# Stratified sampling and Neyman allocation for jittered k-points

For direct transitions from a full valence band to an empty conduction band, and with a momentum matrix element that does not depend on the wave vector $\mathbf k$, Fermi's golden rule makes the absorption coefficient at a fixed photon energy proportional to a joint density of states. That density is an integral over $\mathbf k$. If the integral is estimated from randomly placed k-points, the relative error of the integral is the relative error of the absorption coefficient. The derivation below shows how the placement of the points sets this error.

## 1. Premises and notation

After scaling, the integration region is the unit cube $D=[0,1]^d$, and the integrand $f$ is real with $\int_D f^2\,dx<\infty$. Its mean and variance are

$$\mu=\int_D f\,dx,\qquad \sigma^2=\int_D (f-\mu)^2\,dx .$$

The cube has volume 1, so $\mu$ is also the wanted integral.

Divide $D$ into $L$ strata $D_h$ that overlap at most on their boundaries. Stratum $h$ has the known volume $W_h>0$, called its weight, and $\sum_h W_h=1$. Its internal mean and variance are

$$\mu_h=\frac1{W_h}\int_{D_h} f\,dx,\qquad \sigma_h^2=\frac1{W_h}\int_{D_h}(f-\mu_h)^2\,dx .$$

Splitting the integral over $D$ into integrals over the strata gives $\mu=\sum_h W_h\mu_h$.

All sample points are drawn independently. The total number of points is $N$. "Standard error" means the square root of the variance of an estimator.

## 2. Variance of the two estimators

**Plain sampling.** Draw $N$ points $x_i$ uniformly in $D$ and take $\hat\mu_{\rm plain}=\frac1N\sum_i f(x_i)$. Each term has mean $\mu$ and variance $\sigma^2$. Variances of independent terms add, and a factor $1/N$ enters squared, so

$$V_{\rm plain}=\frac{1}{N^2}\,N\sigma^2=\frac{\sigma^2}{N}.$$

**Stratified sampling.** Draw $N_h\ge1$ points $x_{hi}$ uniformly in stratum $h$, with $\sum_h N_h=N$, and take

$$\hat\mu_{\rm st}=\sum_h W_h\,\frac1{N_h}\sum_{i=1}^{N_h} f(x_{hi}).$$

The inner average has mean $\mu_h$, so the estimator has mean $\sum_h W_h\mu_h=\mu$. It is unbiased for every choice of the $N_h$. The inner average has variance $\sigma_h^2/N_h$, and the strata are independent. Therefore

$$V_{\rm st}=\sum_h \frac{W_h^2\sigma_h^2}{N_h}. \tag{1}$$

The spread between the stratum means does not appear in (1). The weights $W_h$ account for it without sampling.

## 3. Proportional allocation

Let every $NW_h$ be a whole number and set $N_h=NW_h$. Equation (1) becomes

$$V_{\rm prop}=\sum_h\frac{W_h^2\sigma_h^2}{NW_h}=\frac1N\sum_h W_h\sigma_h^2. \tag{2}$$

To compare this with plain sampling, write $f-\mu=(f-\mu_h)+(\mu_h-\mu)$ inside stratum $h$ and square:

$$\int_{D_h}(f-\mu)^2dx=\int_{D_h}(f-\mu_h)^2dx+2(\mu_h-\mu)\int_{D_h}(f-\mu_h)\,dx+W_h(\mu_h-\mu)^2 .$$

The middle integral is zero by the definition of $\mu_h$. The first integral on the right is $W_h\sigma_h^2$. Summing over $h$ gives

$$\sigma^2=\sum_h W_h\sigma_h^2+\sum_h W_h(\mu_h-\mu)^2. \tag{3}$$

Divide by $N$ and use (2):

$$V_{\rm plain}-V_{\rm prop}=\frac1N\sum_h W_h(\mu_h-\mu)^2\ \ge 0. \tag{4}$$

Proportional allocation therefore never has a larger variance than plain sampling with the same $N$. The two variances are equal exactly when all stratum means coincide. The gain comes from strata whose means differ.

## 4. Neyman allocation

Now choose the $N_h$ so that (1) is smallest at fixed $N$. For this step the $N_h$ are treated as positive real numbers, and every $\sigma_h$ is taken to be positive.

Write each product $W_h\sigma_h$ as $\left(W_h\sigma_h/\sqrt{N_h}\right)\sqrt{N_h}$. The Cauchy–Schwarz inequality gives

$$\left(\sum_h W_h\sigma_h\right)^2\le\left(\sum_h\frac{W_h^2\sigma_h^2}{N_h}\right)\left(\sum_h N_h\right)=V_{\rm st}\,N .$$

Hence $V_{\rm st}\ge\left(\sum_h W_h\sigma_h\right)^2/N$ for every allocation. Equality holds exactly when $W_h\sigma_h/\sqrt{N_h}$ is proportional to $\sqrt{N_h}$, which means $N_h\propto W_h\sigma_h$. The condition $\sum_hN_h=N$ fixes the constant:

$$N_h^*=N\,\frac{W_h\sigma_h}{\sum_g W_g\sigma_g},\qquad V_{\rm Ney}=\frac1N\left(\sum_h W_h\sigma_h\right)^2. \tag{5}$$

A stratum's share of the points is proportional to the product of its volume and the standard deviation of the integrand within it.

**Gain over proportional allocation.** Let $\bar\sigma=\sum_hW_h\sigma_h$. Expanding the square and using $\sum_hW_h=1$,

$$\sum_hW_h(\sigma_h-\bar\sigma)^2=\sum_hW_h\sigma_h^2-2\bar\sigma^2+\bar\sigma^2=\sum_hW_h\sigma_h^2-\bar\sigma^2 .$$

With (2) and (5) this reads

$$V_{\rm prop}-V_{\rm Ney}=\frac1N\sum_hW_h(\sigma_h-\bar\sigma)^2. \tag{6}$$

Equations (4) and (6) separate two gains. Proportional allocation removes the spread of the stratum means. Neyman allocation then removes the spread of the stratum standard deviations.

**Whole numbers of points.** Round each $N_h^*$ up to the next whole number. Each stratum gains less than one point, so the total stays below $N+L$. Every term of (1) decreases when its $N_h$ grows, so the variance after rounding is at most $V_{\rm Ney}$ from (5).

## 5. One jittered point per cubic cell

Divide each edge of $D$ into $n$ equal parts. This gives $N=n^d$ cubic cells of edge $a=1/n=N^{-1/d}$ and weight $1/N$. Place one uniformly random point in each cell. This is proportional allocation with $N_h=1$, and (2) gives

$$V_{\rm jit}=\frac1{N^2}\sum_{h=1}^N\sigma_h^2. \tag{7}$$

No stratum standard deviation has to be known in advance to place the points.

The further premise is that $f$ is twice continuously differentiable on the closed cube. Let $G$ be the maximum of $|\nabla f|$, and let $M$ be the maximum of the operator norm of the matrix of second derivatives.

**Step 1: expand in a cell.** Around the cell centre $c_h$, Taylor's theorem gives

$$f(x)=f(c_h)+\nabla f(c_h)\cdot(x-c_h)+r(x),\qquad |r(x)|\le\tfrac12M|x-c_h|^2\le\tfrac18Mda^2 .$$

The last step uses $|x-c_h|^2\le d\,(a/2)^2$.

**Step 2: variance of the linear part.** The components of $x-c_h$ are independent and uniform on $[-a/2,a/2]$. Each has mean zero and variance

$$\frac1a\int_{-a/2}^{a/2}t^2\,dt=\frac{a^2}{12}.$$

The linear part therefore has variance $\ell_h^2=a^2|\nabla f(c_h)|^2/12$.

**Step 3: bound the remainder.** Standard deviations obey the triangle inequality, so $\sigma_h$ differs from $\ell_h$ by at most the standard deviation of $r$. That in turn is at most $\delta=Mda^2/8$. Since $\ell_h\le aG/\sqrt{12}$,

$$|\sigma_h^2-\ell_h^2|=|\sigma_h-\ell_h|\,(\sigma_h+\ell_h)\le\delta\,(2\ell_h+\delta)\le\delta\left(\frac{aG}{\sqrt3}+\delta\right).$$

The right-hand side is of order $a^3$, with a constant that is the same for all cells.

**Step 4: sum over the cells.** Insert this in (7) and multiply by $N/a^2$:

$$\frac{N}{a^2}V_{\rm jit}=\frac1{12}\,\frac1N\sum_{h=1}^N|\nabla f(c_h)|^2+O(a).$$

The sum with its factor $1/N$ is a midpoint Riemann sum of a continuous function. It tends to the integral as $a\to0$. Because $N/a^2=N^{1+2/d}$,

$$\lim_{N\to\infty}N^{1+2/d}\,V_{\rm jit}=\frac1{12}\int_D|\nabla f|^2\,dx. \tag{8}$$

For large $N$ the leading term is thus

$$V_{\rm jit}\simeq\frac{N^{-1-2/d}}{12}\int_D|\nabla f|^2\,dx. \tag{9}$$

In three dimensions, and for a non-constant $f$, the standard error falls as $N^{-5/6}$ at leading order. Halving the cell edge multiplies the number of k-points by 8 and divides the standard error by $2^{5/2}$. With plain sampling, the same increase divides it by $2^{3/2}$.

## 6. Illustration: direct absorption in a germanium model

**The model.** One full valence band and one empty conduction band, each with twofold spin degeneracy, are separated by the energy

$$E(\mathbf k)=E_g+\frac{\hbar^2k^2}{2m_r}.$$

The direct gap is $E_g$ = 0.8 eV (compiled room-temperature value, Waroquiers 2013). The reduced mass is assumed to be $m_r$ = 0.035 $m_e$. Each transition is broadened by the normalised line shape $g(\epsilon)=e^{-|\epsilon|/s}/(2s)$ with an assumed $s$ = 10 meV. The photon energy is $\hbar\omega$ = 0.78 eV, which lies below the direct gap. The results are those of this model.

The integration region is the cube $|k_x|,|k_y|,|k_z|\le K$ with $K$ = 0.2 $\mathrm{nm^{-1}}$. Counting spin, its joint density of states per volume and energy is

$$J=2\int_{|k_i|\le K}\frac{d^3k}{(2\pi)^3}\,g\big(E(\mathbf k)-\hbar\omega\big).$$

**Scaling to the unit cube.** The integrand is even in each component of $\mathbf k$, so $J$ is 8 times the contribution of the octant with positive components. In that octant set $\mathbf k=K\mathbf u$. Since $\hbar\omega<E_g$, the argument of $g$ is positive and the absolute value can be dropped:

$$J=J_0\int_{[0,1]^3}f\,d^3u,\qquad f(\mathbf u)=e^{-\beta u^2},$$

$$J_0=\frac{K^3}{\pi^3s}\,e^{-(E_g-\hbar\omega)/s},\qquad \beta=\frac{\hbar^2K^2}{2m_rs}.$$

Here $\beta$ = 4.35. The gap and the photon energy enter through $J_0$ alone, so they set the size of $J$ and cancel from its relative error.

**The integrals needed.** Define

$$A(\kappa)=\int_0^1e^{-\kappa u^2}du=\sqrt{\frac{\pi}{4\kappa}}\;\mathrm{erf}\sqrt\kappa .$$

The function $f$ is a product of three one-dimensional factors, so $\mu=A(\beta)^3$ and $\int f^2d^3u=A(2\beta)^3$. The gradient satisfies $|\nabla f|^2=4\beta^2u^2e^{-2\beta u^2}$. Integration by parts gives

$$\int_0^1 4\beta^2u^2e^{-2\beta u^2}du=\beta\left[A(2\beta)-e^{-2\beta}\right].$$

The three components contribute equally, hence

$$\int_{[0,1]^3}|\nabla f|^2d^3u=3\beta\,A(2\beta)^2\left[A(2\beta)-e^{-2\beta}\right]. \tag{10}$$

The variance for $n^3$ equal cells also has a closed form. In one dimension let $p_i$ be the mean of $e^{-\beta u^2}$ over the $i$-th of $n$ equal intervals, and let $Q_n=\frac1n\sum_ip_i^2$. The mean of $f$ over a cell is a product of three $p_i$. The average of its square over all cells is therefore $Q_n^3$. Since $\sigma_h^2$ is the cell mean of $f^2$ minus the squared cell mean of $f$, equation (2) becomes

$$V=\frac{A(2\beta)^3-Q_n^3}{N}. \tag{11}$$

For $n=1$ this is plain sampling, because $Q_1=A(\beta)^2$. For $n=2$ it is proportional allocation over 8 cells. For $n^3=N$ it is the jittered grid.

**Neyman allocation over 8 cells.** Take $N$ = 512. Label a cell by the number $j$ of its coordinates that lie in the upper half $[\frac12,1]$. Let $p_1,p_2$ be the means of $e^{-\beta u^2}$ over the lower and upper half, and $q_1,q_2$ those of $e^{-2\beta u^2}$. Then

$$\sigma_j^2=q_1^{3-j}q_2^{\,j}-p_1^{2(3-j)}p_2^{2j}.$$

All weights are $1/8$, so (5) gives each cell a share proportional to $\sigma_j$.

| $j$ | cells | $\sigma_j$ | $N_j^*$ per cell | points used per cell |
|---|---|---|---|---|
| 0 | 1 | 0.204 | 244.7 | 245 |
| 1 | 3 | 0.0597 | 71.6 | 72 |
| 2 | 3 | 0.0137 | 16.4 | 17 |
| 3 | 1 | 0.00290 | 3.5 | 4 |

**Jittered k-points.** With $n$ = 8 intervals per edge, the points in the octant are

$$\mathbf k=\frac Kn\,(\mathbf i+\boldsymbol\xi),$$

where each component of $\mathbf i$ runs from 0 to $n-1$, and the components of $\boldsymbol\xi$ are drawn afresh for every cell, uniformly from $[0,1]$.

**Comparison.** The relative standard error is $\sqrt V/\mu$. The Neyman row uses (1) with the rounded point numbers, and the other rows use (11).

| scheme | k-points in the octant | relative standard error (%) |
|---|---|---|
| plain | 512 | 8.50 |
| 8 cells, proportional | 512 | 4.74 |
| 8 cells, Neyman | 516 | 3.10 |
| jittered, one per cell | 512 | 1.24 |

The leading term (9), evaluated with (10), gives 1.25 % for the jittered grid. Its variance differs from that of (11) by 1.2 %.

The error of the jittered grid falls more steeply with the number of k-points than the errors of the other three schemes, which run parallel as $N^{-1/2}$. The plot shows the relative standard error $\sqrt V/\mu$ against $N$ at fixed $\beta$ = 4.35, with the exact jittered values from (11) as points and the leading term (9) as a line. For the Neyman line, (5) is used with the point numbers $N_h^*$ left unrounded.

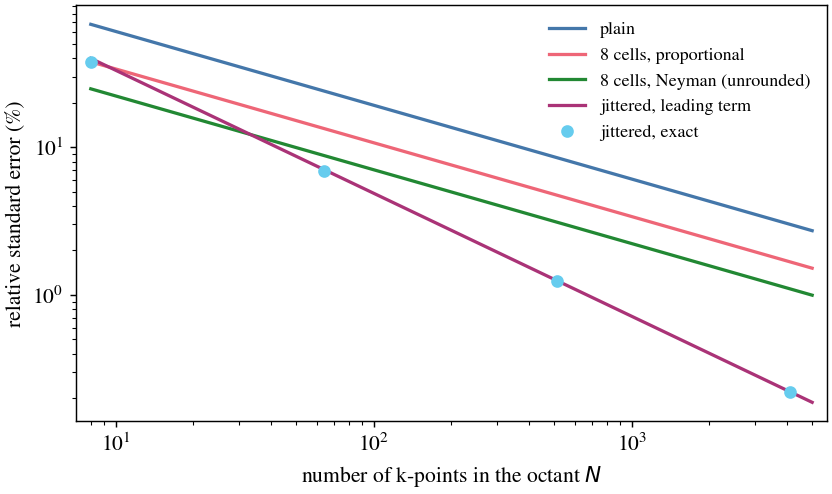

The model's joint density of states is $J$ = 2.65 × 10¹⁷ $\mathrm{eV^{-1}\,cm^{-3}}$, and one jittered run estimates it with a standard error of 3.29 × 10¹⁵ $\mathrm{eV^{-1}\,cm^{-3}}$. Plain sampling reaches the same standard error with $\sigma^2/V_{\rm jit}$ = 2.40 × 10⁴ k-points, compared with 512 on the jittered grid.